The curves give the energy transmission of shear waves polarized in the interface plane, from MgO into four solids across a flat, bonded interface. Both sides are treated as isotropic continua with rough constants; only the magenta curve stands for a real partner, indium, and the others vary the shear speed $c_2$ at indium's density. Isotropic incident phonons deliver equal flux per equal step of $\sin^2\theta_1$, so the area between a curve and $\tau=1$ is the fraction of the flux turned back.

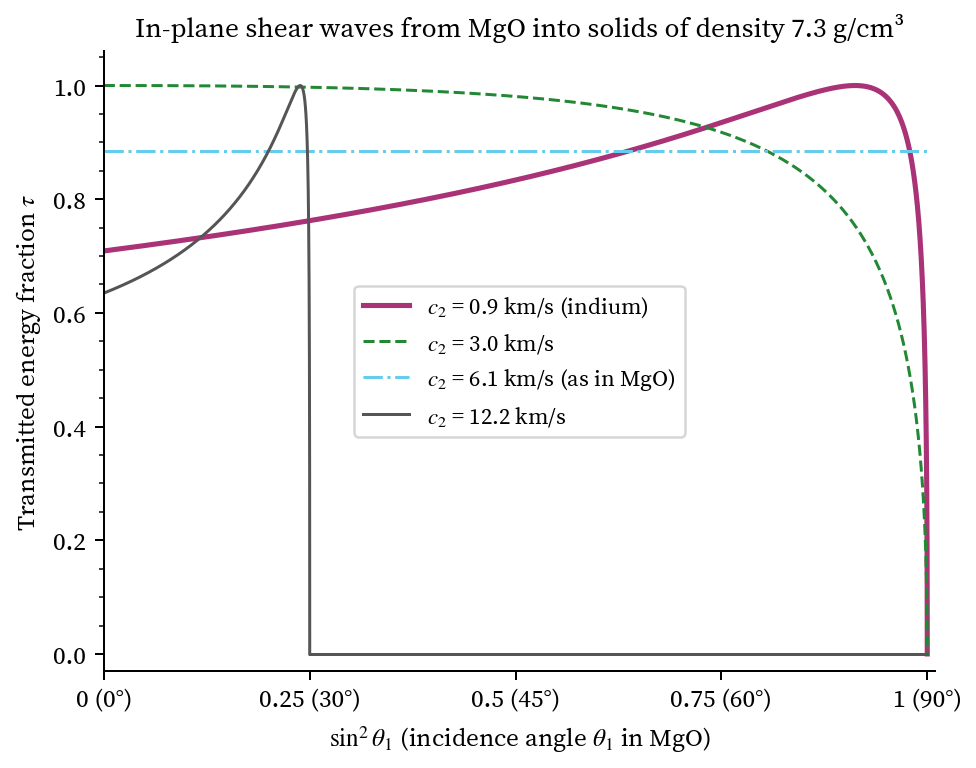

Readings at the labelled ticks, to about ±0.01:

| $\sin^2\theta_1$ | 0 | 0.25 | 0.5 | 0.75 |
|---|---|---|---|---|
| magenta, 0.9 km/s | 0.71 | 0.76 | 0.83 | 0.93 |
| green, 3.0 km/s | 1.00 | 1.00 | 0.98 | 0.92 |
| dark grey, 12.2 km/s | 0.63 | edge | 0 | 0 |

**Indium: the gentle slope costs more than the cliff.** The trapezoidal rule applied to $1-\tau$ in the magenta row gives the loss up to 60°:

$$0.25\left(\tfrac{0.29}{2}+0.24+0.17+\tfrac{0.07}{2}\right)\approx 0.15$$

The full integral is 0.16. At $\sin^2\theta_1=0.98$, or 82°, the curve is still above 0.8. Even total reflection from there to 90° would cost only 0.02. For the hemispherical average, the grazing collapse is a small correction; the impedance mismatch at steep and moderate incidence sets the result.

**Green: nearly lossless over the same range.** The same sum gives 0.015 up to 60°, a tenth of indium's loss. Most of what this solid reflects therefore has to come from the last quarter of the axis. Follow the two curves to the right of their crossing: there the better match at normal incidence has become the worse one.

**Dark grey: missing modes outweigh mismatch.** Beyond the edge, no propagating shear wave in the fast solid has the required parallel wavevector, and 0.75 of the flux is lost whatever the density. Inside the window the loss starts at 0.37 and exceeds that value only in the final plunge, so mismatch adds at most about $0.25\times0.37\approx0.09$.

**Light blue: the price of density alone.** With equal speeds, both impedances scale with the same cosine and the angle drops out. This curve needs no row, since its height is already its average. Read its gap to 1 and set it beside indium's 0.16: lowering the speed almost sevenfold at this density raises the loss by less than half of that gap. Doubling the speed instead closes three quarters of the incident flux.